\section*{How much HCl may the hydrogen contain when it reduces a chloride residue?}

\subsection*{Question}

A chlorine step has left solid NiCl$_2$ on my nickel film. I want to turn it back into metal with hydrogen at 350 $^\circ$C. The product is HCl, and some of it stays in the gas above the film. How much HCl can that gas hold before the reduction stops? Does it help to lower the total pressure, to heat the film, or to dilute with argon? I'd like scaling laws, and numbers if possible.

\subsection*{Answer}

Without argon, the HCl fraction at the limit depends on one dimensionless number. Lower pressure raises the permitted HCl \emph{fraction} but lowers the permitted HCl \emph{partial pressure}. Heating raises both if the reduction is endothermic.

\paragraph{The criterion.} Take a pure solid halide, a pure solid metal and ideal gases, with both solid activities set to one:
\begin{equation}
\mathrm{MX}_n+\tfrac n2\,\mathrm{H_2}\rightarrow \mathrm{M}+n\,\mathrm{HX}.
\end{equation}
Let $\Delta G^0$ be the standard reaction Gibbs energy per mole of MX$_n$, with $p^0=1$ bar. At fixed temperature and partial pressures,
\begin{equation}
\Delta G=\Delta G^0+RT\ln\frac{(p_{\rm HX}/p^0)^n}{(p_{\rm H_2}/p^0)^{n/2}} .
\end{equation}
Reduction requires $\Delta G<0$. Dividing by $nRT$ and exponentiating gives
\begin{equation}
\frac{p_{\rm HX}/p^0}{\sqrt{p_{\rm H_2}/p^0}}<\kappa,\qquad \kappa=e^{-\Delta G^0/(nRT)} .
\end{equation}
With the opposite inequality, HX chlorinates the metal when X is Cl. The pressures are those of the gas touching the residue.

\paragraph{Dimensional analysis.} The dimensionless groups are $p_{\rm HX}/p^0$, $p_{\rm H_2}/p^0$, $\Delta G^0/(RT)$ and $n$. For a gas of H$_2$ and HX alone, let $P$ be the total pressure and $y$ the HX fraction. Setting $\Delta G=0$ gives
\begin{equation}
y^2=\lambda^2(1-y),\qquad \lambda=\sqrt{P^*/P},\qquad P^*=p^0\kappa^2 ,
\end{equation}
whose positive root is the purity limit
\begin{equation}
y_{\max}=\frac{2}{1+\sqrt{1+4/\lambda^2}} .
\end{equation}
Reduction requires $y<y_{\max}$. The pressure $P^*$ does not depend on the choice of $p^0$: changing $p^0$ to $p'$ adds $(n/2)RT\ln(p'/p^0)$ to $\Delta G^0$, which cancels the change of the prefactor.

\paragraph{Small and large $\lambda$.} Expanding the root gives
\begin{equation}
y_{\max}=\begin{cases}\lambda-\lambda^2/2+O(\lambda^3), & \lambda\ll1,\\[2pt] 1-\lambda^{-2}+O(\lambda^{-4}), & \lambda\gg1.\end{cases}
\end{equation}
The leading forms $\lambda$ and $1$ meet at $\lambda=1$, where $y_{\max}=(\sqrt5-1)/2$.

\paragraph{Total pressure.} The crossover is at $P=P^*$. The largest HX partial pressure is
\begin{equation}
p_{\rm HX,max}=\frac{P^*}{2}\left(\sqrt{1+\frac{4P}{P^*}}-1\right)
\simeq\begin{cases}P-P^2/P^*, & P\ll P^*,\\[2pt] \sqrt{PP^*}-P^*/2, & P\gg P^*.\end{cases}
\end{equation}
It rises with $P$, while $y_{\max}$ falls. At low pressure the least hydrogen partial pressure needed is $P^2/P^*$ to leading order.

\paragraph{Gibbs energy and stoichiometry.} At fixed $T$, $n$ and $P$, write
\begin{equation}
\lambda=e^{-(\Delta G^0-\Delta G^*)/(nRT)},\qquad \Delta G^*=-\tfrac n2RT\ln(P/p^0).
\end{equation}
Far above $\Delta G^*$ the small-$\lambda$ form holds, and far below it the large-$\lambda$ form. A positive $\Delta G^0$ therefore does not by itself forbid reduction.

At fixed $\Delta G^0$ per mole of halide, the scale for $n$ is $|\Delta G^0|/(RT)$. For $n$ well above it, $\kappa\simeq1-\Delta G^0/(nRT)$. For $n$ well below it, $\kappa$ is exponentially small if $\Delta G^0>0$ and exponentially large if $\Delta G^0<0$. At fixed $\Delta G^0/n$, the stoichiometry drops out.

\paragraph{Temperature.} Let $\Delta G^0=\Delta H^0-T\Delta S^0$ with constant $\Delta H^0>0$ and $\Delta S^0$. Then
\begin{equation}
\lambda=\exp\!\left[\Theta\left(\frac1{T^*}-\frac1T\right)\right],\quad
\Theta=\frac{\Delta H^0}{nR},\quad
T^*=\frac{\Delta H^0}{\Delta S^0-\frac n2R\ln(P/p^0)},
\end{equation}
where the last denominator is taken positive. Cooling far below $T^*$ makes $y_{\max}\simeq\lambda$ exponentially small, with the correction $-\lambda^2/2$. Near $T^*$, a temperature change of about $T^{*2}/\Theta$ changes $\lambda$ by a factor $e$, if that change is small compared with $T^*$.

In the formal limit $T\gg\Theta$, $\lambda\simeq e^{\Theta/T^*}(1-\Theta/T)$, so $y_{\max}$ levels off below one. At any temperature in the model,
\begin{equation}
\frac{\partial\ln y_{\max}}{\partial T}=\frac{2(1-y_{\max})}{2-y_{\max}}\,\frac{\Delta H^0}{nRT^2}.
\end{equation}

\paragraph{Argon dilution.} Let argon be a mole fraction $w$ of the gas at fixed total pressure $P$, and let $z_{\max}$ be the HX limit as a fraction of \emph{all} the gas. The reactive gases have total pressure $(1-w)P$, so
\begin{equation}
z_{\max}=\frac{2(1-w)}{1+\sqrt{1+4(1-w)/\lambda^2}} .
\end{equation}
For small $w$, $z_{\max}\simeq y_{\max}[1-w/(2-y_{\max})]$. For $1-w\ll\lambda^2$, $z_{\max}\simeq(1-w)-(1-w)^2/\lambda^2$. If $\lambda<1$, the crossover is at $w=1-\lambda^2$. Dilution thus raises the permitted HX share of the reactive gas, but lowers its share of the whole gas.

\paragraph{Numbers at 350 $^\circ$C.} I use a model dichloride with the stoichiometry of NiCl$_2$, so $n=2$. Its reaction enthalpy of 120 kJ/mol and reaction entropy of 175 J/(mol K) are assumed, both per mole of halide. The results belong to this model and are not measured limits for NiCl$_2$.

The model gives $\Delta G^0=$ 10.9 kJ/mol, $\kappa=$ 0.348 and $P^*=$ 0.121 bar. The stoichiometric scale $\Delta G^0/(RT)$ is 2.11. For H$_2$ and HCl alone:

\begin{center}
\begin{tabular}{ccccc}
$P$ (bar) & $\lambda$ & $y_{\max}$ & two-term form & $p_{\rm HCl,max}$ (bar)\\ \hline
0.001 & 11.0 & 0.9919 & 0.9917 & 9.92 × 10⁻⁴\\
0.01 & 3.48 & 0.929 & 0.917 & 0.00929\\
1 & 0.348 & 0.292 & 0.287 & 0.292\\
10 & 0.110 & 0.104 & 0.104 & 1.04
\end{tabular}
\end{center}

The first two rows use the large-$\lambda$ form, the last two the small-$\lambda$ form.

The crossover between these two forms is plotted against total pressure for the model dichloride at 350 $^\circ$C, without argon. The limit $y_{\max}$ stays close to one at low pressure and approaches $\lambda\propto P^{-1/2}$ at high pressure. It falls farthest below the leading forms where they meet, at $P^*=$ 0.121 bar.

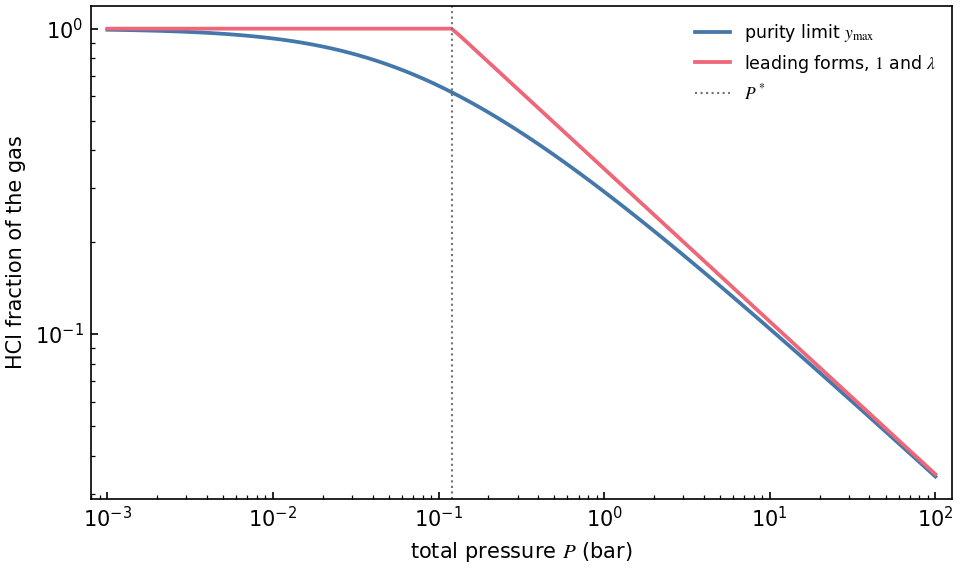

At 1 bar the temperature crossover is $T^*=$ 686 K, with a width $T^{*2}/\Theta$ of 65.2 K. At 0.001 bar it moves down to 516 K. The formal high-temperature scale is $\Theta=$ 7220 K. At 350 $^\circ$C and 1 bar, $y_{\max}$ rises by 1.54 percent per kelvin.

The Gibbs-energy crossover at 0.001 bar is $\Delta G^*=$ 35.8 kJ/mol. The model's $\Delta G^0$ is positive but below this value, so at that pressure the gas may be mostly HCl and still reduce the residue.

For argon at 1 bar, the dilution crossover is $w=$ 0.879. With $w=$ 0.9, HCl may make up a fraction 0.0650 of the whole gas, against 0.292 without argon.